Hindered translation of adsorbed CO: partition function and hopping rate

PROBLEM

A CO molecule of mass m = 28 amu is adsorbed on a model contact metal whose sites form a square lattice. It moves along the rigid surface as a point mass in the potential

V(x, y) = (W/2)[2 − cos(2πx/b) − cos(2πy/b)].

The site spacing b = 0.28 nm and the barrier W = 0.10 eV are assumed parameters, so all results are those of the model. Molecules do not interact. The vibration normal to the surface and the internal motions are taken to be independent of x and y and are left out. Energies are counted from the minimum of V, k is Boltzmann's constant, and T = 300 K.

(a) Find the frequency ν of small vibrations, r = W/hν and t = kT/hν.

(b) The Pitzer–Gwinn approximation multiplies the classical partition function by the ratio of the quantum to the classical harmonic partition function. Derive and evaluate the resulting partition function q per site.

(c) Find its low- and high-temperature limits. Compare them with q at 100 K, 300 K and 900 K.

(d) Find the transition-state rate constant for a hop to one specified neighbouring site.

(e) Adapt q to a hindered rotor.

SOLUTION

(a) Near a minimum, each coordinate contributes π²Wx²/b² to V. Equating this to ½m(2πν)²x² gives

ν = (W/2mb²)^(1/2).

With W = 1.602 × 10⁻²⁰ J, m = 4.650 × 10⁻²⁶ kg and b = 2.80 × 10⁻¹⁰ m,

ν = 1.48 × 10¹² s⁻¹, hν = 6.13 meV.

Since kT = 25.9 meV, r = 16.3 and t = 4.22.

(b) The Hamiltonian is a sum of identical x and y parts, so the classical partition function is q_cl = q₁², where

q₁ = (1/h) ∫ exp(−p²/2mkT) dp ∫ exp{−z[1 − cos(2πx/b)]} dx,

z = W/2kT = r/2t.

Here p runs over all real values and x from −b/2 to b/2. The momentum integral divided by h is 1/Λ, with the thermal wavelength Λ = h/(2πmkT)^(1/2). For the position integral put θ = 2πx/b. The integral of exp(z cos θ) over one period is 2πI₀(z), where I₀ is the modified Bessel function of order zero. Hence

q₁ = (b/Λ) exp(−z) I₀(z).

Part (a) gives mb² = W/2ν², so

b²/Λ² = 2πmb²kT/h² = πWkT/(hν)² = πrt,

q_cl = πrt exp(−r/t) I₀²(r/2t).

One harmonic mode has the levels (j + ½)hν, j = 0, 1, 2, … Summing the geometric series and squaring for two modes gives

q_HO = exp(−1/t)/[1 − exp(−1/t)]².

Its classical limit, t ≫ 1, is t². The Pitzer–Gwinn result q = q_cl q_HO/t² is therefore

q = (πr/t) exp(−r/t) I₀²(r/2t) exp(−1/t)/[1 − exp(−1/t)]².

Equivalently, q = f q_HO with the anharmonic factor

f = 2πz exp(−2z) I₀²(z).

At 300 K, z = 1.934 and I₀(z) = 2.178, so f = 1.205 and q_HO = 17.70. Thus

q = 21.3 per site.

(c) For kT ≪ W, z is large and I₀(z) tends asymptotically to exp(z)/(2πz)^(1/2). Then f → 1 and q → q_HO, the two-dimensional harmonic oscillator.

For kT ≫ W, exp(−2z) I₀²(z) → 1. If also kT ≫ hν, then q_HO → t², and

q → πrt = b²/Λ² = q_gas,

the two-dimensional ideal gas on the area of one site. At 300 K, Λ = 0.0190 nm, so q_gas = (0.28 nm/0.0190 nm)² = 216. The same formulas give:

T (K) | t | q_HO | q | q_gas
100 | 1.41 | 1.89 | 1.99 | 72.0
300 | 4.22 | 17.7 | 21.3 | 216
900 | 12.7 | 160 | 219 | 648

At all three temperatures q lies between the two limiting expressions and nearer the harmonic one.

The two limits just found are joined by q as T rises, as the logarithmic plot shows for m = 28 amu, b = 0.28 nm and W = 0.10 eV. The curve of q follows q_HO at low temperature, bends over around kT = W (T = 1160 K) and approaches q_gas from below. At the highest temperatures q lies below both expressions, since q_HO grows as T² and overtakes q_gas, which grows only as T.

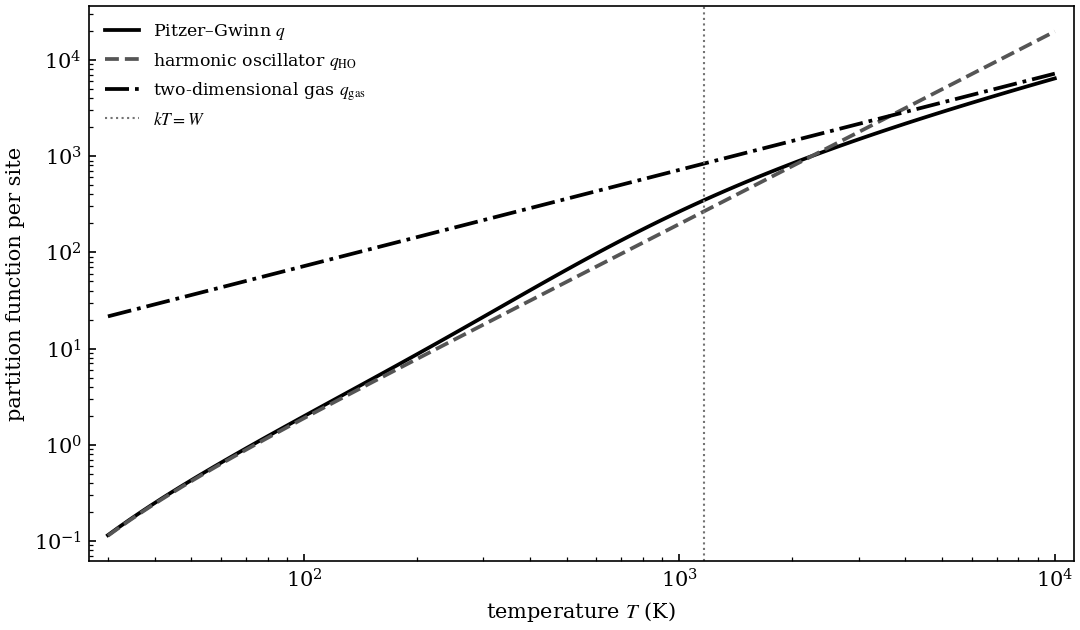

(d) Assume thermal equilibrium within the site, classical passage over the barrier, and no recrossing of the dividing line x = b/2. The y motion is the same on this line as in the well, so its partition function cancels.

The classical probability per unit length of finding the molecule at x = b/2 is exp(−W/kT)/(Λq₁). The Maxwell average of the x velocity, with negative velocities counted as zero, is (kT/2πm)^(1/2) = ΛkT/h. Their product is the classical rate constant, (kT/h) exp(−W/kT)/q₁. Replacing q₁ by its Pitzer–Gwinn counterpart √q gives

Γ = (kT/h) exp(−W/kT)/√q
= 6.25 × 10¹² s⁻¹ × 0.0209/4.62
= 2.83 × 10¹⁰ s⁻¹.

With four equivalent exits, the mean residence time on a site is 1/(4Γ) = 8.84 ps. Using q_HO in place of q multiplies Γ by √f = 1.10 and gives 3.11 × 10¹⁰ s⁻¹.

(e) A rotor with moment of inertia J in the potential (W/2)(1 − cos nφ), with n wells per turn, has the Hamiltonian of the x motion under x → φ, m → J and b → 2π/n. Therefore

ν = (n/2π)(W/2J)^(1/2).

With r and t formed from this ν, its single degree of freedom gives the square root of the expression in (b):

q_rot = (πr/t)^(1/2) exp(−r/2t) I₀(r/2t) exp(−1/2t)/[1 − exp(−1/t)] per well.

For kT ≫ W and kT ≫ hν this tends to (πrt)^(1/2) = (8π³JkT)^(1/2)/(nh), the partition function of a classical free rotor with symmetry number n.